## Approach to a pinned grain size

A copper film that contains oxide particles coarsens when it is annealed, because coarsening removes grain-boundary energy. The particles resist the motion of the boundaries. This section derives the law of growth from an energy balance, finds the radius at which growth stops, and integrates the law from a negligible starting size.

### Premises and conventions

The grains are columnar: their boundaries run through the film thickness, perpendicular to the substrate. The length $R$ is the characteristic in-plane grain radius. The following premises are used.

1. The temperature is constant. All boundaries have the same energy per area $g$ and the same mobility $M$, and both are constant in time.
2. The in-plane grain pattern is statistically self-similar: patterns at different times differ by a change of scale. The energies of the free surface and of the film–substrate interface do not change during growth.
3. A boundary under a local driving pressure of magnitude $p$ moves with speed
$$v=M(p-P)\quad\text{for } p>P,\qquad v=0\quad\text{for } p\le P .$$
The pinning pressure $P$ is a constant. It opposes motion and cannot cause motion.
4. The speed of the moving boundaries is represented by the single value $v=dR/dt$.

A pressure is an energy per swept volume. The mobility therefore has the unit m⁴ J⁻¹ s⁻¹, and the product $Mg$ has the unit m² s⁻¹.

### The growth law from an energy balance

By premise 2 the boundary area per film volume is inversely proportional to the scale of the pattern,
$$S=\frac{c}{R},$$
where $c$ is a dimensionless constant set by the shape of the pattern. The boundary energy per film volume is $gS=cg/R$. When $R$ grows, this energy is released at the rate
$$-\frac{d}{dt}\left(\frac{cg}{R}\right)=\frac{cg}{R^2}\frac{dR}{dt}. \tag{1}$$

The released energy equals the work done by the driving pressures on the moving boundaries. For a moving boundary, premise 3 gives $p=v/M+P$, so the power per boundary area is
$$pv=\frac{v^2}{M}+Pv .$$
The first term is dissipated by the motion of the boundary through the crystal. The second is the work done against the particles. Multiplication by the area per volume $c/R$, with $v=dR/dt$ from premise 4, gives the power per film volume:
$$\frac{c}{R}\left[\frac{1}{M}\left(\frac{dR}{dt}\right)^2+P\frac{dR}{dt}\right]. \tag{2}$$

Equating (1) and (2) and dividing by $(c/R)\,dR/dt$, which is nonzero while the film coarsens, yields
$$\frac{1}{M}\frac{dR}{dt}+P=\frac{g}{R}.$$
The shape constant has cancelled. Solving for the rate,
$$\frac{dR}{dt}=M\left(\frac{g}{R}-P\right). \tag{3}$$

The mean driving pressure is thus $g/R$, and growth stops when it has fallen to $P$. This defines the pinned radius
$$R_m=\frac{g}{P}. \tag{4}$$
Substitution of $P=g/R_m$ into (3) gives
$$\boxed{\;\frac{dR}{dt}=Mg\left(\frac1R-\frac1{R_m}\right),\qquad 0<R<R_m\;} \tag{5}$$

For $R\ge R_m$ the mean driving pressure does not exceed $P$. Because pinning cannot drive a boundary backwards, the model then gives $dR/dt=0$ and no shrinkage.

Premise 4 can be relaxed without changing the form of (5). Let the area-averaged speed be $k_1\,dR/dt$ and the area-averaged squared speed be $k_2(dR/dt)^2$, with constant $k_1$ and $k_2$. The balance becomes
$$\frac{k_2}{M}\frac{dR}{dt}+k_1P=\frac gR .$$
This is (3) with $M$ replaced by $M/k_2$ and $P$ by $k_1P$. The convention in what follows is $k_1=k_2=1$.

### The pinning pressure of the particles

Let the oxide particles be spheres of radius $r$ that occupy a volume fraction $f$. They are fixed in place, keep their size, and are distributed at random with respect to the boundaries. The particle–metal interface energy is the same for the grains on both sides of a boundary. Balance of the interface tensions along the particle surface then requires the boundary to meet that surface at a right angle.

Suppose the boundary touches a particle along a ring whose position vectors from the particle centre are inclined by an angle $\theta$ to the mean boundary plane. The ring has radius $r\cos\theta$ and length $2\pi r\cos\theta$. At the ring the boundary leaves the particle along the radial direction, which is also inclined by $\theta$ to the mean plane. The component of the boundary tension along the direction of motion is therefore $g\sin\theta$ per length. The force between particle and boundary is
$$F(\theta)=2\pi r\cos\theta\; g\sin\theta=\pi r g\sin2\theta . \tag{6}$$
For $0\le\theta\le\pi/2$ it is largest at $\theta=\pi/4$, where
$$F_{\max}=\pi r g .$$

The number of particles per volume is
$$n=\frac{f}{\tfrac43\pi r^3}=\frac{3f}{4\pi r^3}.$$
A plane boundary cuts those particles whose centres lie within a distance $r$ on either side of it. Their number per boundary area is $2rn=3f/(2\pi r^2)$. This count is used through the whole film thickness.

The closing premise for the pinning pressure is that each of these particles exerts its maximum force against the motion. Then
$$P=2rn\,F_{\max}=\frac{3f}{2\pi r^2}\,\pi r g=\frac{3fg}{2r}. \tag{7}$$
With (4), the pinned radius is
$$R_m=\frac{g}{P}=\frac{2r}{3f}. \tag{8}$$
The boundary energy cancels, and the mobility does not appear. In this model the final grain radius is set by the particle population, while $Mg$ sets the time needed to approach it.

### Integration of the growth law

Introduce the dimensionless radius, the time constant and the dimensionless time
$$u=\frac{R}{R_m},\qquad t_c=\frac{R_m^2}{Mg},\qquad \tau=\frac{t}{t_c}=\frac{Mg\,t}{R_m^2}. \tag{9}$$
Since $dR/dt=(R_m/t_c)\,du/d\tau$, while the right side of (5) equals $(Mg/R_m)(1/u-1)$, the growth law becomes
$$\frac{du}{d\tau}=\frac1u-1=\frac{1-u}{u}. \tag{10}$$

The rate diverges as $u\to0$, so the start needs care. Begin at a finite radius $R_0=u_0R_m$ with $0<u_0<1$ at $t=0$. On the interval $u_0\le u<1$ the variables can be separated:
$$\tau=\int_{u_0}^{u}\frac{x}{1-x}\,dx .$$
The integrand is split by writing
$$\frac{x}{1-x}=\frac{1}{1-x}-1 ,$$
whose antiderivative is $-\ln(1-x)-x$. Define
$$\Phi(u)=-u-\ln(1-u). \tag{11}$$
Then
$$\tau=\Phi(u)-\Phi(u_0). \tag{12}$$

As $u_0\to0$, $\Phi(u_0)\to0$. The divergence of the rate therefore causes no difficulty: the time spent at small radii tends to zero. A film that starts from negligible grain size obeys
$$\boxed{\;-\frac{R}{R_m}-\ln\left(1-\frac{R}{R_m}\right)=\frac{Mg\,t}{R_m^2}\;} \tag{13}$$

Equation (13) fixes one radius for each time. The derivative $\Phi'(u)=u/(1-u)$ is positive for $0<u<1$, so $\Phi$ increases steadily. It rises from zero at $u=0$ and grows without bound as $u\to1$. Each $\tau\ge0$ thus corresponds to one value of $u$ in $0\le u<1$, and the pinned radius is not reached in a finite time.

The size of the error made by ignoring $u_0$ follows from the series
$$\Phi(u)=\frac{u^2}{2}+\frac{u^3}{3}+\frac{u^4}{4}+\cdots,\qquad 0\le u<1. \tag{14}$$
Replacing every denominator by 2 does not decrease any term, and the resulting geometric series gives
$$\Phi(u_0)\le\frac{u_0^2}{2(1-u_0)}. \tag{15}$$
By (12), a finite starting radius acts as a head start of duration $t_c\Phi(u_0)$. The start is negligible when this duration is small compared with the annealing time.

### The radius as an explicit function of time

Equation (13) can be solved for $R$. Exponentiating $\ln(1-u)=-\tau-u$ gives
$$(1-u)e^{u}=e^{-\tau}.$$
Multiplication by $-e^{-1}$ brings this to the form
$$(u-1)e^{u-1}=-e^{-1-\tau}.$$
The Lambert function $W$ is defined by $We^W=z$. Since $-1\le u-1<0$, its principal branch $W_0$ applies, and
$$R(t)=R_m\left[1+W_0\left(-e^{-1-t/t_c}\right)\right]. \tag{16}$$
At $t=0$ the argument is $-1/e$, where $W_0=-1$, so $R=0$ as required. As $t\to\infty$ the argument tends to zero from below, $W_0\to0$, and $R\to R_m$.

### Early growth is parabolic

For small $u$ the leading term of (14) gives $u^2/2=\tau$, or
$$R^2\simeq 2Mg\,t,\qquad t\ll t_c. \tag{17}$$
The pinned radius has cancelled. At leading order the early growth carries no information about the particles.

The effect of pinning appears in the next terms. Put $s=\sqrt{2\tau}$ and insert $u=s+as^2+bs^3+\cdots$ into $\Phi(u)=s^2/2$. The coefficients of $s^3$ and $s^4$ must vanish:
$$a+\frac13=0,\qquad b+\frac{a^2}{2}+a+\frac14=0 .$$
Hence $a=-1/3$ and $b=1/36$. In the original variables,
$$R=\sqrt{2Mg\,t}-\frac{2Mg\,t}{3R_m}+\frac{(2Mg\,t)^{3/2}}{36R_m^2}+\cdots . \tag{18}$$

The sign of the deviation from the parabola is the same at all later times. Every term of (14) is positive, so $\tau=\Phi(u)>u^2/2$ for $u>0$, and therefore $R<\sqrt{2Mg\,t}$ for every $t>0$.

### Late growth is exponential

Let $\delta=1-u=(R_m-R)/R_m$ be the relative distance from the pinned radius. With $u=1-\delta$, the relation $(1-u)e^u=e^{-\tau}$ becomes
$$\delta=e^{-1-\tau}e^{\delta}. \tag{19}$$
As $\tau\to\infty$, $\delta\to0$ and the last factor tends to one. The leading late law is
$$R\simeq R_m\left[1-\frac1e\exp\left(-\frac{t}{t_c}\right)\right],\qquad t_c=\frac{R_m^2}{Mg}. \tag{20}$$

The prefactor $1/e$ is a record of the fast early growth. A deficit that had decayed exponentially from one with the same time constant would be $e^{-\tau}$. The late deficit is smaller by the factor $e$, as if that exponential decay had begun one time constant earlier.

The correction to (20) follows by iteration of (19). With $q=e^{-1-\tau}$,
$$\delta=q\,(1+\delta+\cdots)=q+q^2+O(q^3).$$
Equation (19) also supplies bounds at every positive time. Since $0<\delta<1$, the factor $e^\delta$ lies between 1 and $e$, and
$$e^{-1-\tau}<\delta<e^{-\tau}. \tag{21}$$

The approach to the exponential can be read from the rate itself. From (10), $d\delta/d\tau=-\delta/u$, so
$$-\frac{1}{\delta}\frac{d\delta}{dt}=\frac{1}{u\,t_c}.$$
The relative decay rate of the deficit exceeds $1/t_c$ at every finite time and falls towards $1/t_c$ as $u\to1$.

For spherical particles, (8) turns the time constant into
$$t_c=\frac{4r^2}{9f^2Mg}. \tag{22}$$
At fixed $r$, $M$ and $g$, halving the particle fraction doubles the final radius and makes the time constant four times as long.

### Numerical illustration: a model copper film with oxide particles

Consider a model copper film with oxide particles of radius 5 nm at a volume fraction of 0.01. The boundary energy is an assumed 0.6 J m⁻², and the mobility at the annealing temperature is an assumed 2 × 10⁻¹⁶ m⁴ J⁻¹ s⁻¹. The times and growth rates below are therefore those of the model.

Equation (7) gives a pinning pressure of 1.80 MPa, and (8) gives a pinned radius
$$R_m=\frac{2r}{3f},$$
equal to 333 nm. The product $Mg$ is 120 nm² s⁻¹, so the time constant $R_m^2/(Mg)$ is 926 s.

The table lists the radius from (16) for a negligible starting size, together with the early law (17) and the late law (20).

| $t$ (s) | $t/t_c$ | $R$ (nm) | Early law (nm) | Late law (nm) |
|---|---|---|---|---|
| 10 | 0.0108 | 46.6 | 49.0 | 212 |
| 100 | 0.108 | 132 | 155 | 223 |
| 600 | 0.648 | 251 | 379 | 269 |
| 3600 | 3.89 | 331 | 930 | 331 |

After 10 s the early law exceeds the full solution by 5.08 %. After 600 s it gives a radius larger than $R_m$, which the pinned film cannot reach by growth. After 3600 s the remaining distance to the pinned radius is 2.53 nm from the full solution and 2.51 nm from the late law.

The plot below shows the full solution (16) and the two limiting laws on logarithmic axes, for a negligible starting size, $R_m$ = 333 nm and $Mg$ = 120 nm² s⁻¹. The full solution leaves the straight line of the early law, stays below both limiting laws, and merges with the late law as it levels off at the pinned radius.

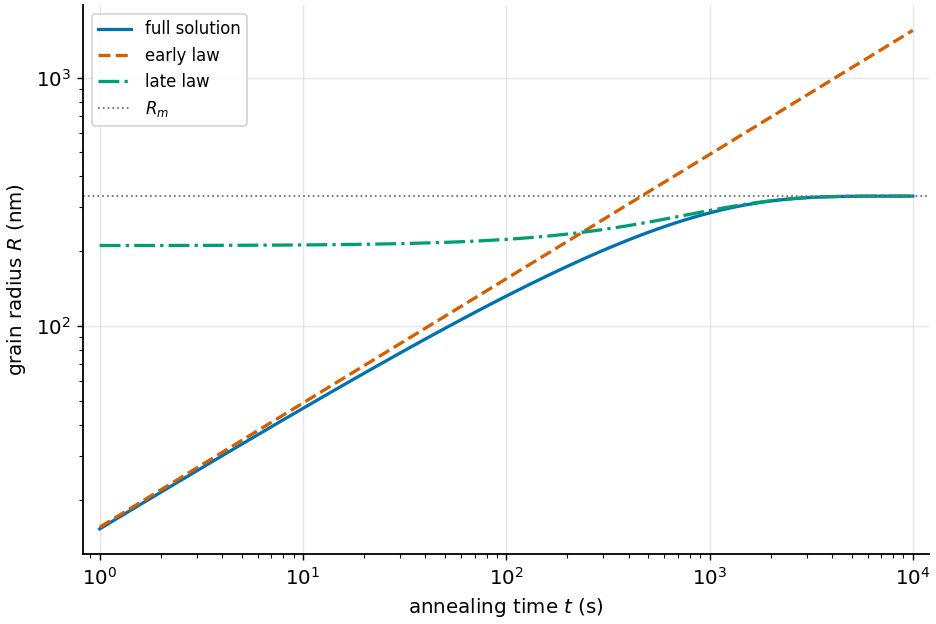

The time to reach nine tenths of the pinned radius follows from (13) with $u=9/10$:
$$t_{9/10}=t_c\left(\ln 10-\frac{9}{10}\right),$$
which is 1300 s.

Finally, let the film start with a grain radius of 20 nm instead of a negligible one. By (12) this is a head start of 1.74 s. It raises the radius after 10 s by 3.67 nm, but the radius after 600 s by 0.204 nm. The gain shrinks because the growth rate (5) falls as $R$ rises: the same head start is worth less radius later in the anneal.